Dear colleague,

For two non-interacting electrons on two sites, the least kinetic energy compatible with a given density follows in closed form as the Legendre transform of the ground-state energy, and its slope is the potential that produces that density. I derive both statements below and show that no finite potential puts both electrons on one site. I then turn the formulas into dipole moments and field strengths for a minimal-basis model of H₂.

1. Premises and conventions

Take two real orthonormal orbitals φ₁ and φ₂, called sites, each available with either spin. Two electrons in these four spin orbitals have a six-dimensional state space. By a state I mean a normalised vector of this space or a statistical mixture of such vectors.

The electrons do not interact. Their Hamiltonian is H = T + V, with

T = −t Σσ (c†₁σ c₂σ + c†₂σ c₁σ),   V = v₁N₁ + v₂N₂.

Here c†₁σ creates an electron of spin σ on site 1, c₁σ removes one, N₁ counts the electrons on that site, and likewise for site 2. The hopping energy t is fixed and positive. I call the expectation value ⟨T⟩ the kinetic energy. A potential is a pair of finite real numbers v₁, v₂.

Adding one constant C to both v₁ and v₂ adds 2C to every energy and changes no eigenstate. I use this freedom to set v₁ + v₂ = 0 and define

Δv = v₂ − v₁,   so that v₁ = −Δv/2 and v₂ = +Δv/2.

A positive Δv thus makes site 1 the lower one.

The density is the pair of occupations n₁ = ⟨N₁⟩ and n₂ = ⟨N₂⟩. They are non-negative and add up to 2, so one number describes them:

x = n₁ − 1 = (n₁ − n₂)/2,   −1 ≤ x ≤ 1.

I call x the density too, and x = ±1 the boundary densities. The potential energy is v₁n₁ + v₂n₂ = −xΔv, and the energy of any state is

⟨H⟩ = ⟨T⟩ − xΔv.   (1)

Finally, I say that a density has a potential if it is the density of a ground state of H for some finite Δv.

2. The ground state

Without interaction, the eigenstates of H can be built as determinants of eigenvectors of the one-electron matrix h. In the basis φ₁, φ₂ its elements are h₁₁ = −Δv/2, h₂₂ = +Δv/2 and h₁₂ = h₂₁ = −t. Its eigenvalues ε solve

(−Δv/2 − ε)(Δv/2 − ε) − t² = ε² − Δv²/4 − t² = 0,

so they are ε = ±W/2, with

W = √(4t² + Δv²).

Of the six determinants, one has both electrons in the lower orbital and the energy −W. Four have one electron in each orbital and the energy 0. The last has both in the upper orbital and the energy +W. Since W ≥ 2t > 0, the ground state is non-degenerate, and its energy is

E(Δv) = −√(4t² + Δv²).   (2)

To find its density, introduce an angle β by

sin β = Δv/W,   cos β = 2t/W,   −π/2 < β < π/2.   (3)

The end values ±π/2 are excluded because t is positive and Δv is finite. Consider the normalised orbital with the coefficients

w₁ = √[(1 + sin β)/2],   w₂ = √[(1 − sin β)/2],

for which sin β = w₁² − w₂² and cos β = 2w₁w₂. Applying h gives the two components

−(W/2)(w₁ sin β + w₂ cos β) = −(W/2) w₁ (w₁² + w₂²) = −(W/2) w₁,

−(W/2)(w₁ cos β − w₂ sin β) = −(W/2) w₂ (w₁² + w₂²) = −(W/2) w₂.

This is therefore the lower orbital. Occupying it twice gives n₁ = 2w₁² = 1 + sin β, so the ground-state density is

x₀(Δv) = Δv/√(4t² + Δv²).   (4)

With a prime for the derivative with respect to the argument, (2) gives

E′ = −Δv/W = −x₀,   E″ = −1/W + Δv²/W³ = −4t²/W³.   (5)

Thus E is strictly concave. The density x₀ rises strictly with Δv and has the limits −1 and +1 as Δv goes to −∞ and +∞.

3. The Legendre transform

Suppose you know that a state has the density x, and nothing else about it. By the variational principle, ⟨H⟩ ≥ E(Δv) for every Δv. This holds for mixtures as well, since their energies are weighted averages of the energies of vectors. With (1) it becomes

⟨T⟩ ≥ E(Δv) + xΔv.   (6)

Each trial potential gives you a lower bound on the kinetic energy. The best of these bounds defines the Legendre transform, in the sign convention I shall use:

Tₛ(x) = sup [E(Δv) + xΔv],   (7)

where the supremum, or least upper bound, runs over all real Δv. The bracket is E − v₁n₁ − v₂n₂, in which a common shift C of the site energies cancels, so the choice v₁ + v₂ = 0 has cost no generality. Definition (7) makes sense for every real x, and I evaluate it for all of them. Call the bracket G:

G(Δv) = xΔv − W,   G′ = x − Δv/W,   G″ = −4t²/W³ < 0.

First let |x| < 1. The ratio Δv/W takes each value between −1 and 1 once, so G′ has a single zero, and by concavity this zero is the global maximum. Squaring x = Δv/W gives Δv²(1 − x²) = 4t²x². Since W is positive, Δv has the sign of x, and the maximum lies at

Δvₛ(x) = 2tx/√(1 − x²).   (8)

At this point W² = 4t² + 4t²x²/(1 − x²) = 4t²/(1 − x²), and hence

G = 2tx²/√(1 − x²) − 2t/√(1 − x²) = −2t√(1 − x²).

Next let x = 1. Then G = Δv − W is negative for every finite Δv, because W > |Δv|. Multiplying and dividing by W + Δv gives

G = −4t²/(W + Δv),   (9)

which tends to zero as Δv → +∞. The supremum is therefore 0, and no finite Δv attains it. The bracket is unchanged when x and Δv both change sign, so the same holds at x = −1, with Δv → −∞.

Last, let |x| > 1. Squaring both sides shows that W ≤ 2t + |Δv|. If Δv is given the sign of x, then

G ≥ (|x| − 1)|Δv| − 2t,

which grows without bound with |Δv|. The supremum is +∞.

Since 1 − x² = (1 + x)(1 − x) = n₁(2 − n₁), the three cases combine to

Tₛ = −2t√(1 − x²) = −2t√[n₁(2 − n₁)]   for 0 ≤ n₁ ≤ 2,   (10)

and Tₛ = +∞ for every other n₁. The restriction to 0 ≤ n₁ ≤ 2 was not imposed in (7). The transform has recovered it from the growth of E at large |Δv|.

4. The transform is the least kinetic energy

By (6) and (7), every state of density x has ⟨T⟩ ≥ Tₛ(x). To see that the bound is reached, choose any allowed n₁ and n₂ and put two electrons of opposite spin into the normalised orbital

ψ = √(n₁/2) φ₁ + √(n₂/2) φ₂.

This determinant, which I call Φ(x), has the occupations n₁ and n₂. Each electron contributes −2t √(n₁/2) √(n₂/2) to the kinetic energy, so together they give

⟨T⟩ = −2t√(n₁n₂) = Tₛ(x).

It follows that

Tₛ(x) = min ⟨T⟩ over all states of density x,   −1 ≤ x ≤ 1.   (11)

The lower bound holds for all mixtures and is reached by a single determinant. The minimum is therefore the same whether you search over determinants, over all vectors or over mixtures. This constrained minimum is by definition the non-interacting kinetic-energy functional of Kohn-Sham theory, and (10) is its closed form for two sites. Notice that the minimum over states in (11) is attained at the boundary densities, although the supremum over potentials in (7) is not.

5. Convexity and the way back

For |x| < 1, differentiating (10) gives

Tₛ′(x) = 2tx/√(1 − x²) = Δvₛ(x),   (12)

Tₛ″(x) = 2t/√(1 − x²) + 2tx²/(1 − x²)^(3/2) = 2t/(1 − x²)^(3/2).   (13)

Derivatives with respect to n₁ are the same, since n₁ and x differ by a constant. The curvature is positive and Tₛ is continuous up to x = ±1, so Tₛ is strictly convex on the closed interval. Its graph is the lower half of the ellipse x² + (Tₛ/2t)² = 1. It has the minimum −2t at equal occupations, and it reaches 0 at both ends, where the slope (12) tends to −∞ and +∞.

With the value +∞ outside the interval, Tₛ is convex on the whole real line. For any real L, the set of x with Tₛ(x) ≤ L is empty or a closed interval. A convex function with this property is called closed, or lower semicontinuous. By the Fenchel-Moreau theorem, a closed convex function that is finite somewhere and nowhere −∞ is recovered when it is transformed twice. For our pair of functions we can verify directly that each determines the other.

Define the excess energy

D(x, Δv) = Tₛ(x) − xΔv − E(Δv).

By (1) and section 4, this is the amount by which the energy of Φ(x) in the potential Δv lies above the ground-state energy. Write x = sin θ with −π/2 ≤ θ ≤ π/2, so that Tₛ = −2t cos θ. From (3) we have 2t = W cos β and Δv = W sin β, and so

D = −W cos β cos θ − W sin β sin θ + W = W[1 − cos(θ − β)].   (14)

Because |θ − β| < π, the excess is zero for θ = β and positive for every other θ. The condition θ = β is the same as x = x₀(Δv). We have thus obtained the inverse transform,

E(Δv) = min [Tₛ(x) − xΔv],   (15)

where the minimum runs over x and is attained at the ground-state density and nowhere else. Equation (15) is the variational principle for the density.

Equation (14) also decides which densities have a potential. If D(x, Δv) = 0, then Φ(x) has the energy E(Δv) and is the ground state. Conversely, if the ground state has the density x, then (1) and (11) give

E = ⟨T⟩ − xΔv ≥ Tₛ(x) − xΔv,

which says D ≤ 0 and therefore D = 0. So Δv produces x if and only if D(x, Δv) = 0.

For |x| < 1 the angle θ lies inside the range of β, and the equation β = θ has the single solution Δv = 2t tan θ, which is (8). Every interior density thus has one potential, unique up to the common constant that we fixed at the start. This is the Hohenberg-Kohn statement for the model, together with an explicit inversion formula. The potential Δvₛ(x) that makes non-interacting electrons reproduce x is called the Kohn-Sham potential of that density.

6. The boundary densities have no potential

At x = ±1 the angle θ is ±π/2, which β cannot reach, so D is positive for every finite Δv. I want to show you how this is tied to the diverging slope.

By (15), the statement D(x, Δv) = 0 means that x minimises Tₛ(y) − yΔv over y. Written out, this is

Tₛ(y) ≥ Tₛ(x) + Δv (y − x)   for all y.   (16)

A potential for x is therefore the slope of a straight line that touches the graph at x and nowhere rises above it. Such a slope is called a subgradient. Now put x = 1 and y = 1 − δ, with 0 < δ ≤ 2. Since Tₛ(1) = 0, condition (16) requires

−2t√[δ(2 − δ)] ≥ −δΔv,   that is,   Δv ≥ 2t√[(2 − δ)/δ].

The right side grows without bound as δ → 0, so no finite Δv meets the condition for all δ. The function Tₛ has no subgradient at n₁ = 2, and by the symmetry x → −x it has none at n₁ = 0.

The least kinetic energy Tₛ, in units of t, is plotted against the density x together with the straight lines E(Δv) + xΔv, the lower bounds (6), for Δv = 0, t and 2t. Each line touches the curve at the density that its potential produces, here x = 0, 0.447 and 0.707. A steeper line touches closer to x = 1, but there the curve is vertical, and every line of finite slope passes below its end point.

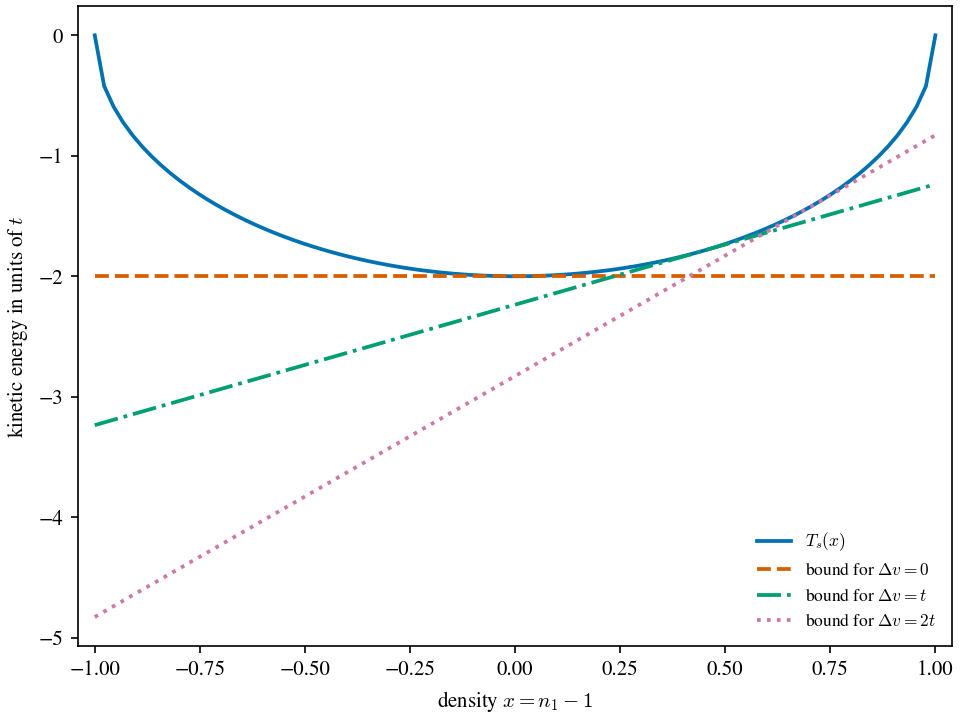

You can read the same inequality as an energy balance. Let Δv be positive, start with both electrons on site 1, and move an occupation δ to site 2. The potential energy rises by δΔv, while the kinetic energy falls by 2t√[δ(2 − δ)]. Squaring both amounts shows that the fall exceeds the rise whenever

0 < δ < 8t²/(4t² + Δv²).

This interval is non-empty for every finite Δv. However deep you make site 1, some transfer to site 2 lowers the energy.

The Schrödinger equation gives the same answer without any transform. The largest eigenvalue of N₁ is 2, and it belongs to the single vector |A⟩ = c†₁↑ c†₁↓ |0⟩, where |0⟩ is the empty state. Any state with n₁ = 2, pure or mixed, must therefore be |A⟩. Applying the Hamiltonian gives

H|A⟩ = −Δv |A⟩ − √2 t |B⟩,

|B⟩ = (c†₁↑ c†₂↓ + c†₂↑ c†₁↓)|0⟩/√2.

The normalised vector |B⟩ is orthogonal to |A⟩, and its coefficient does not depend on Δv. No potential can cancel it. Hence |A⟩ is not an eigenstate of H for any Δv, and its energy variance ⟨H²⟩ − ⟨H⟩² is 2t² in every potential.

The boundary can still be approached as closely as you wish. From (4), the occupation left on the upper site is

n₂ = 1 − Δv/W = 4t²/[W(W + Δv)].

Since W/Δv → 1 as Δv → +∞, we obtain

n₂Δv² → 2t²,   or equivalently   Δvₛ√n₂ → √2 t as n₂ → 0.   (17)

Along the way the excess energy of |A⟩, which by (9) is D(1, Δv) = 4t²/(W + Δv), tends to zero. The boundary density is thus a limit of densities that have potentials, and their kinetic energies converge to Tₛ(1), while the potentials themselves diverge.

7. What this means for a measured density

Define the density response as χ = dx₀/dΔv. Using (5) and W = 2t/√(1 − x²), and comparing with (13), we find

χ = 4t²/W³ = (1 − x²)^(3/2)/(2t) = 1/Tₛ″(x).   (18)

The response is largest at equal occupations, where it is 1/(2t), and it tends to zero at the boundary. If you infer the potential from a reading of x, then to first order an error in the reading is multiplied by Tₛ″(x).

For a finite error bar you need no expansion. Since Δvₛ is increasing, an interval of densities inside −1 < x < 1 maps onto the interval between the values of (8) at its two ends. If the error bar reaches x = 1, the reading gives a lower bound on Δv and no upper bound.

8. Illustration: minimal-basis H₂ in a field along the bond

Fix two protons on the z axis, proton 1 at z = −d/2 and proton 2 at z = +d/2. Let r₁ and r₂ be the distances of an electron from them. The model keeps one hydrogen 1s orbital on each proton and omits the repulsion between the electrons. In atomic units, with lengths in Bohr radii a₀ and energies in hartrees Eₕ, the orbitals and the field-free one-electron Hamiltonian are

a = exp(−r₁)/√π,   b = exp(−r₂)/√π,   h₀ = −∇²/2 − 1/r₁ − 1/r₂.

We need three integrals. Put ρ = d/a₀ and use the coordinates ξ = (r₁ + r₂)/ρ, running from 1 to ∞, and η = (r₁ − r₂)/ρ, running from −1 to 1. After integration around the axis, the volume element is (πρ³/4)(ξ² − η²) dξ dη, and

S = ⟨a|b⟩ = (ρ³/4) ∬ (ξ² − η²) exp(−ρξ) dξ dη = (1 + ρ + ρ²/3) exp(−ρ),

J = ⟨a|1/r₂|a⟩ = (ρ²/2) ∬ (ξ + η) exp[−ρ(ξ + η)] dξ dη = 1/ρ − (1 + 1/ρ) exp(−2ρ),

K = ⟨b|1/r₂|a⟩ = (ρ²/2) ∬ (ξ + η) exp(−ρξ) dξ dη = (1 + ρ) exp(−ρ).

The orbital a is an eigenfunction of −∇²/2 − 1/r₁ with the eigenvalue −1/2. Hence ⟨a|h₀|a⟩ = −1/2 − J and ⟨b|h₀|a⟩ = −S/2 − K, and reflection in the midplane gives ⟨b|h₀|b⟩ = ⟨a|h₀|a⟩. The even and odd combinations

g = (a + b)/√[2(1 + S)],   u = (a − b)/√[2(1 − S)]

are orthonormal, and by that symmetry h₀ does not couple them. Their energies are

ε(g) = −1/2 − (J + K)/(1 + S),   ε(u) = −1/2 − (J − K)/(1 − S).

I take as sites the orthonormal orbitals φ₁ = (g + u)/√2 and φ₂ = (g − u)/√2, and the occupations refer to these. Both diagonal elements of h₀ are then [ε(g) + ε(u)]/2, which I choose as the zero of energy. The off-diagonal element is [ε(g) − ε(u)]/2 = −t. With the units restored,

t = Eₕ (K − SJ)/(1 − S²).   (19)

In this application T is the whole field-free Hamiltonian measured from that zero, including the attraction to the protons.

Now apply a uniform field F along +z. An electron, of charge −e, acquires the potential energy eFz. Parity gives ⟨g|z|g⟩ = ⟨u|z|u⟩ = 0, while

⟨g|z|u⟩ = (⟨a|z|a⟩ − ⟨b|z|b⟩)/[2√(1 − S²)] = −ℓ/2,   where ℓ = d/√(1 − S²).

In the site basis z is therefore diagonal, with the elements −ℓ/2 and +ℓ/2. The field leaves t unchanged and supplies a potential with v₁ + v₂ = 0, as section 1 requires. The protons contribute no dipole moment about the midpoint, so the potential difference and the dipole moment p of the molecule are

Δv = eFℓ,   p = −e(−n₁ℓ/2 + n₂ℓ/2) = eℓx.   (20)

A reading of the dipole moment is thus a reading of the density, and (8) gives the field that produces it:

F = 2tp/[eℓ√(e²ℓ² − p²)],   |p| < eℓ.   (21)

For the numbers I assume a bond length of d = 1.4 a₀. All values that follow belong to this model. The integrals are S = 0.7529, J = 0.6100 and K = 0.5918. They give t = 8.33 eV, which is positive as required, and ℓ = 0.1126 nm.

In a field of 10 V/nm, equation (20) gives Δv = 1.126 eV. By (2) the ground-state energy is E = -16.690 eV. By (4) the occupation of site 1 is n₁ = 1.0675, which corresponds to a dipole moment of 0.365 debye. At this density the closed form (10) gives Tₛ = -16.614 eV. Subtracting xΔv = 0.076 eV gives -16.690 eV, the ground-state energy, as (15) demands.

Now prescribe the occupation n₂ left on site 2 and ask for the field. Equations (10), (8), (20) and (13) give:

n₂ = 0.5:  Tₛ = −14.4 eV,  Δvₛ = 9.61 eV,  F = 85.4 V/nm,  Tₛ″ = 25.6 eV

n₂ = 0.1:  Tₛ = −7.26 eV,  Δvₛ = 34.4 eV,  F = 305 V/nm,  Tₛ″ = 201 eV

n₂ = 0.01:  Tₛ = −2.35 eV,  Δvₛ = 117 eV,  F = 1040 V/nm,  Tₛ″ = 5930 eV

n₂ = 0.0001:  Tₛ = −0.235 eV,  Δvₛ = 1180 eV,  F = 1.05 × 10⁴ V/nm,  Tₛ″ = 5.89 × 10⁶ eV

Between the last two lines n₂ falls by a factor of 100 and the field rises by a factor of 10.07, close to the square root of the first factor, in agreement with (17).

If your reading were n₂ = 0.01 ± 0.005, you could place the field between 844 and 1470 V/nm. If the error bar were as large as the reading itself, you could conclude that the field is at least 728 V/nm, with no upper bound. The boundary density n₁ = 2 has the finite kinetic energy Tₛ = 0 and the finite dipole moment eℓ = 5.41 debye, and no finite field makes it the ground-state density of the model.

With best regards